**The statement.** A short Josephson junction whose two faces have equal widths and couplings of equal strength but opposite sign has the critical current

$$I_c(\Phi)=I_0\left|\frac{\sin^2u}{u}\right|,\qquad u=\frac{\pi\Phi}{2\Phi_0}.\tag{1}$$

Here $\Phi$ is the applied flux through the whole junction, $\Phi_0=h/2e$, and $I_0$ is the zero-field critical current the junction would have with one sign throughout. The pattern vanishes at zero field and at every multiple of $2\Phi_0$. For face widths $L_1$ and $L_2$,

$$I_c(0)=I_0\,\frac{|L_1-L_2|}{L_1+L_2}.\tag{2}$$

By critical current we mean the largest current that a static state can carry.

## Common ground

**On the coordinates.** A tetragonal crystal has axes $a$, $b$ and $z$. An s-wave electrode covers two adjacent faces, normal to $a$ and $b$, over a height $w$. The field points along $z$, and all quantities are taken uniform along $z$. The coordinate $x$ runs counterclockwise around the crystal as seen from positive $z$, with the corner at $x=0$. Face 1 is $-L_1<x<0$ and face 2 is $0<x<L_2$. Current leaving the crystal counts as positive. We write

$$L=L_1+L_2,\qquad \eta=\frac{L_1-L_2}{L},\qquad f=\frac{\Phi}{\Phi_0}.$$

**On the origin of the minus sign.** To lowest order in the two order parameters, the coupling energy per area of a face with normal $\mathbf n$ is $-g(\mathbf n)\,\mathrm{Re}(\psi_s^*\psi_d)$, with $g$ real for a barrier that respects time reversal. Let $\psi_d$ transform as $a^2-b^2$, and let the two barriers be alike. A quarter turn about $z$ carries one face into the other, leaves $\psi_s$ unchanged and reverses $\psi_d$. The energy is invariant under this rotation, so $g$ has opposite signs on the two faces.

In terms of the gauge-invariant phase difference $\varphi$, the energy per area is then $-\epsilon_J\,s(x)\cos\varphi$, with $s=+1$ on face 1 and $s=-1$ on face 2. Its derivative with respect to $\varphi$, multiplied by $2\pi/\Phi_0$, is the current density:

$$j(x)=j_c\,s(x)\sin\varphi(x),\qquad \epsilon_J=\frac{\Phi_0j_c}{2\pi},\qquad I_0=j_cwL.\tag{3}$$

The shift by $\pi$ has been put into $s$, so $\varphi$ is continuous at the corner.

**On how the field winds the phase.** Take a contour that crosses the barrier at $x$ and at $x+dx$ and closes deep inside both electrodes, where the supercurrent vanishes. It encloses the flux $B\,d\,dx$, where the magnetic thickness $d$ is the barrier thickness plus the two London depths. Since both order parameters are single-valued,

$$\varphi'(x)=\frac{2\pi d}{\Phi_0}B(x).\tag{4}$$

For an applied field $B_a$ we define $\Phi=B_adL$ and $k=2\pi dB_a/\Phi_0$, so that $kL=2\pi f=4u$.

## First derivation: adding the amplitudes of the faces

**On turning the current into a Fourier transform.** Set $B(x)=B_a$, dropping the field of the junction's own current. Equation (4) gives $\varphi=\varphi_c+kx$, where the phase $\varphi_c$ at the corner is free. Integrating (3) over the junction gives

$$I=j_cw\,\mathrm{Im}\!\left(e^{i\varphi_c}F\right),\qquad F=\int_{-L_1}^{L_2}s(x)\,e^{ikx}\,dx.$$

Changing $\varphi_c$ rotates the complex number $e^{i\varphi_c}F$ without changing its length. The current is largest when that number lies on the positive imaginary axis, so $I_c=j_cw|F|$. Both faces share one $\varphi_c$, which is why their amplitudes are added before the modulus is taken.

**On the two amplitudes.** With $\operatorname{sinc}y=(\sin y)/y$, each face contributes its width, a diffraction factor and the phase at its centre:

$$F=L_1\operatorname{sinc}\frac{kL_1}{2}\;e^{-ikL_1/2}-L_2\operatorname{sinc}\frac{kL_2}{2}\;e^{ikL_2/2}.\tag{5}$$

At $k=0$ this is $L_1-L_2$, which proves (2). For $L_1=L_2=L/2$ both arguments equal $u$, and

$$F=\frac L2\operatorname{sinc}u\,\left(e^{-iu}-e^{iu}\right)=-iL\,\frac{\sin u}{u}\,\sin u,$$

which proves (1).

**On why the sine is squared.** The factor $\operatorname{sinc}u$ is the diffraction pattern of one face, which holds half the flux. The factor $\sin u$ is the interference between the faces. With equal signs the second factor would be $\cos u$, and the product $\operatorname{sinc}2u$ would vanish at every nonzero multiple of $\Phi_0$. The sign reversal moves the interference zeros from odd to even multiples of $\Phi_0$, onto the diffraction zeros, and so doubles the spacing.

At $\Phi=0$ the diffraction factor equals one, and the pattern rises in a cusp, $I_c\simeq I_0\pi|f|/2$. At the other zeros both factors vanish, and the pattern rises quadratically.

**On the position of the peaks.** The derivative of $\sin^2u/u$ is $\sin u\,(2u\cos u-\sin u)/u^2$, so the maxima obey $\tan u=2u$. The first positive root is $u$ = 1.166. The two central peaks lie at $|\Phi|/\Phi_0$ = 0.742 and have the height $I_c/I_0$ = 0.725.

**On unequal faces in a field.** Written in exponentials, (5) is $F=(2-e^{-ikL_1}-e^{ikL_2})/ik$. Since $kL_1=\pi f(1+\eta)$ and $kL_2=\pi f(1-\eta)$, the two exponentials add up to $2e^{-i\pi\eta f}\cos\pi f$. Hence

$$I_c=\frac{I_0}{\pi|f|}\sqrt{(\cos\pi f-\cos\pi\eta f)^2+\sin^2\pi\eta f}.\tag{6}$$

For $f\neq0$ a zero requires both squares to vanish, so $\eta f$ and $f$ must be integers of equal parity. Equivalently, each face must hold a whole number of flux quanta.

How do the sign reversal and an imbalance of the faces change the pattern? The plot compares (1), (6) for an assumed $\eta$ = 0.1, and the one-sign pattern $|\operatorname{sinc}2u|$, for positive flux only, since all three are even in the field. The reversal turns the zero-field maximum into a zero and doubles the spacing of the zeros, while the imbalance lifts the zero-field value to $I_0|\eta|$ and also fills in the zeros at $2\Phi_0$ and $4\Phi_0$.

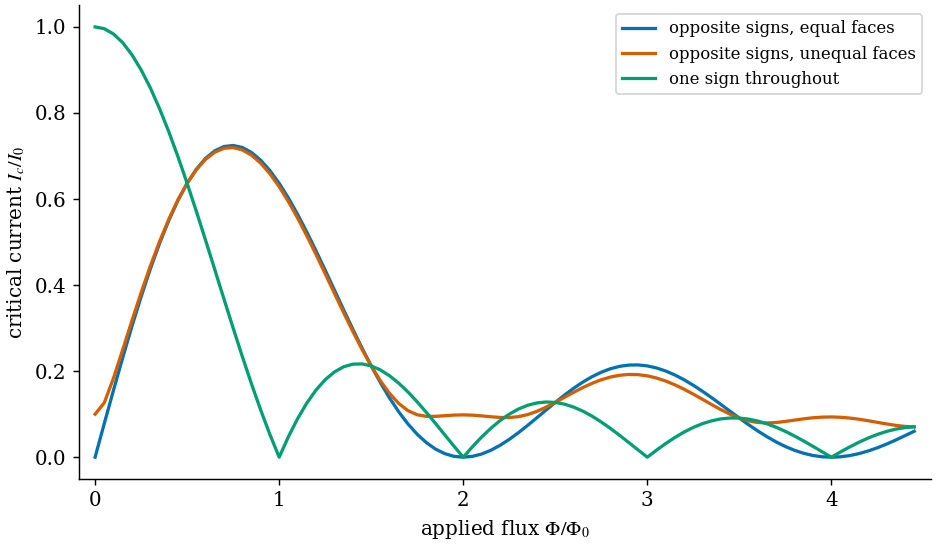

## Second derivation: a balance of forces

**On letting the field vary.** This route keeps the field of the junction's own current and finds $I$ from a conservation law, without summing the current density. In our orientation Ampère's law reads $B'=\mu_0j$. Together with (3) and (4) it gives

$$\varphi''=\frac{s(x)\sin\varphi}{\lambda_J^2},\qquad \lambda_J^2=\frac{\Phi_0}{2\pi\mu_0dj_c}.\tag{7}$$

Let the subscripts $-$, $c$ and $+$ label the points $x=-L_1$, $0$ and $L_2$. Ampère's law fixes $B_+-B_-=\mu_0I/w$. We take the current to be fed symmetrically, meaning that the mean of the two end fields is the applied field:

$$B_\pm=B_a\pm\frac{\mu_0I}{2w}.$$

Because $j$ is bounded, $B$ is continuous at the corner.

**On what is conserved.** Consider

$$P=\frac{d\,B^2}{2\mu_0}+\epsilon_J\,s\cos\varphi.$$

Within either face the first term has the derivative $Bjd$ by Ampère's law, and the second has the derivative $-Bjd$ by (3) and (4). So $P$ is constant on each face:

$$\frac{d\,B_-^2}{2\mu_0}+\epsilon_J\cos\varphi_-=\frac{d\,B_c^2}{2\mu_0}+\epsilon_J\cos\varphi_c,$$

$$\frac{d\,B_+^2}{2\mu_0}-\epsilon_J\cos\varphi_+=\frac{d\,B_c^2}{2\mu_0}-\epsilon_J\cos\varphi_c.$$

Subtracting the first line from the second removes the unknown field at the corner. With $B_+^2-B_-^2=2\mu_0B_aI/w$ we obtain

$$B_aI\,d=w\,\epsilon_J\left(\cos\varphi_++\cos\varphi_--2\cos\varphi_c\right).$$

The left side is the Lorentz force on the current $I$ crossing the thickness $d$. It is balanced by terms from the three points where the coupling jumps. The corner has double weight because $s$ jumps there by two units, and at each end by one. For $f\neq0$,

$$I=\frac{I_0}{2\pi f}\left(\cos\varphi_++\cos\varphi_--2\cos\varphi_c\right).\tag{8}$$

No condition on $L/\lambda_J$ has been used. The bracket is at most 4 in magnitude, so $I_c\le2I_0/(\pi|f|)$ at any length. The pattern (1) reaches this bound at odd $f$.

**On taking the short limit.** Write $\varphi=\varphi_c+kx+\delta(x)$ with $\delta(0)=0$. The end conditions require $\delta'(-L_1)+\delta'(L_2)=0$, and (7) becomes

$$\delta(x)=\frac{1}{2\lambda_J^2}\int_0^xdx'\int_{-L_1}^{L_2}dx''\,\operatorname{sgn}(x'-x'')\,s(x'')\sin\varphi(x'').\tag{9}$$

A change in $\delta$ alters the right side by at most $L^2/2\lambda_J^2$ times the largest magnitude of that change. For $L^2<2\lambda_J^2$ the contraction mapping theorem therefore gives one static solution for each $\varphi_c$, so $\varphi_c$ may be varied freely. The integrand has magnitude at most one, and hence

$$|\delta(x)|\le\frac{L|x|}{2\lambda_J^2}.\tag{10}$$

As $L/\lambda_J\to0$ at fixed $f$, the end phases tend to $\varphi_+=\varphi_c+\pi f(1-\eta)$ and $\varphi_-=\varphi_c-\pi f(1+\eta)$.

**On reading off the pattern.** For equal faces, (8) becomes

$$I=\frac{I_0}{\pi f}(\cos\pi f-1)\cos\varphi_c=-I_0\,\frac{\sin^2u}{u}\cos\varphi_c,$$

and the maximum over $\varphi_c$ is (1). For unequal faces put $\chi=\varphi_c-\pi\eta f$. Then

$$I=\frac{I_0}{\pi f}\left[(\cos\pi f-\cos\pi\eta f)\cos\chi+\sin\pi\eta f\,\sin\chi\right].$$

The maximum over $\chi$ is the root of the sum of the squared coefficients, which is (6). As $f\to0$, the first coefficient in the bracket is of order $f^2$ and the second is $\pi\eta f$ to leading order. Thus $I_c\to I_0|\eta|$, which is (2).

## What each route assumes

**On the shared premises.** Both routes use static states, a single domain of the d-wave order parameter and no trapped flux. The electrodes are thick compared with their London depths. The magnetic thickness and the applied field are the same on both faces, and the corner is treated as a point that holds no flux.

Both routes also use the sinusoidal law (3). A coupling quadratic in $\psi_d$ is unchanged by the quarter turn, so a current density $j_2\sin2\varphi$ would have one sign on both faces. It would give the short symmetric junction a zero-field critical current $|j_2|wL$.

**On the first route.** It assumes from the start that the phase is linear in $x$. It does not need the coupling to be constant on a face: with any real profile in place of $s(x)$, the relation $I_c=j_cw|F|$ still holds. Then $F(-k)=F(k)^*$, so the pattern is even in the field. For faces with critical current densities $j_{c1}$ and $j_{c2}$, the zero-field value is $w|j_{c1}L_1-j_{c2}L_2|$. The central zero thus requires equal products of density and width.

**On the second route.** It needs a constant coupling on each face, since this is what conserves $P$, and it needs the symmetric feed. Shortness enters after (8), in the evaluation of the end phases. The step to (8) divides by $B_a$, so this route reaches zero field as a limit.

That limit is justified by (10). Replacing $\varphi$ by $\varphi_c+kx$ changes $\sin\varphi$ by at most $|\delta|$. Integration over the junction then gives, for $L^2<2\lambda_J^2$,

$$\left|I_c-I_c^{\rm short}\right|\le I_0\,\frac{(1+\eta^2)L^2}{8\lambda_J^2},\tag{11}$$

where $I_c^{\rm short}$ is (6). The bound is independent of the field, so the limits $f\to0$ and $L/\lambda_J\to0$ may be taken in either order.

**On the central zero at finite length.** For equal faces and $B_a=0$, one iteration of (9) from $\delta=0$ gives $\delta=\sin\varphi_c\,x(L-|x|)/2\lambda_J^2$. To first order in $L^2/\lambda_J^2$ the current is

$$I=j_cw\cos\varphi_c\int_{-L/2}^{L/2}s\,\delta\,dx=-I_0\,\frac{L^2}{24\lambda_J^2}\sin2\varphi_c.$$

Screening therefore lifts the central zero to $I_0L^2/24\lambda_J^2$ at this order.

Take a model junction with the assumed values $L$ = 100 μm, $w$ = 20 μm, $d$ = 400 nm and $j_c$ = 1 A/cm². It has $I_0$ = 20 μA and $\lambda_J$ = 256 μm. With equal faces, (1) peaks at 38.4 μT and returns to zero at 103 μT. The bound (11) is 0.382 μA, and the current left at the central zero is 0.127 μA. An assumed imbalance $\eta$ = 0.1 gives, by (2), the larger zero-field value 2 μA.

**On contacts placed on opposite faces.** The corner geometry supplies two premises: a quarter turn relates the faces, and no flux passes between them. Both change in a model of AuIn–Sr₂RuO₄ junctions on opposite faces. Let an electrode assumed to be s-wave stand for AuIn, and a crystal whose order parameter is left open stand for Sr₂RuO₄. Assume two like contacts of width $L/2$ with nonzero sinusoidal coupling, and drop all self-fields, including that of the connecting loop.

A half turn about $z$ now relates the contacts. If it multiplies the crystal's order parameter by $\sigma=\pm1$, the invariance argument that led to (3) gives the couplings the relative sign $\sigma$. A flux $\Phi_g=B_aA_g$ through the effective area $A_g$ between the contacts adds $2\pi\Phi_g/\Phi_0$ to the phase difference $2u$ between their centres. Adding the two amplitudes as in (5) gives

$$I_c=I_0\,|\operatorname{sinc}u|\times\begin{cases}|\cos(u+\pi\Phi_g/\Phi_0)|,&\sigma=+1,\\ |\sin(u+\pi\Phi_g/\Phi_0)|,&\sigma=-1.\end{cases}$$

The interference zeros are spaced by $\Phi_0/(A_g+dL/2)$ in field. This is 17.2 μT for the model dimensions above and an assumed $A_g$ = 100 μm².

A half turn is two quarter turns, so the d-wave order parameter has $\sigma=+1$: it gives a zero-field minimum at a corner and a zero-field maximum on opposite faces. Within the model, a zero-field minimum on opposite faces requires an order parameter that is odd under the half turn, and its pattern reduces to (1) as $A_g\to0$.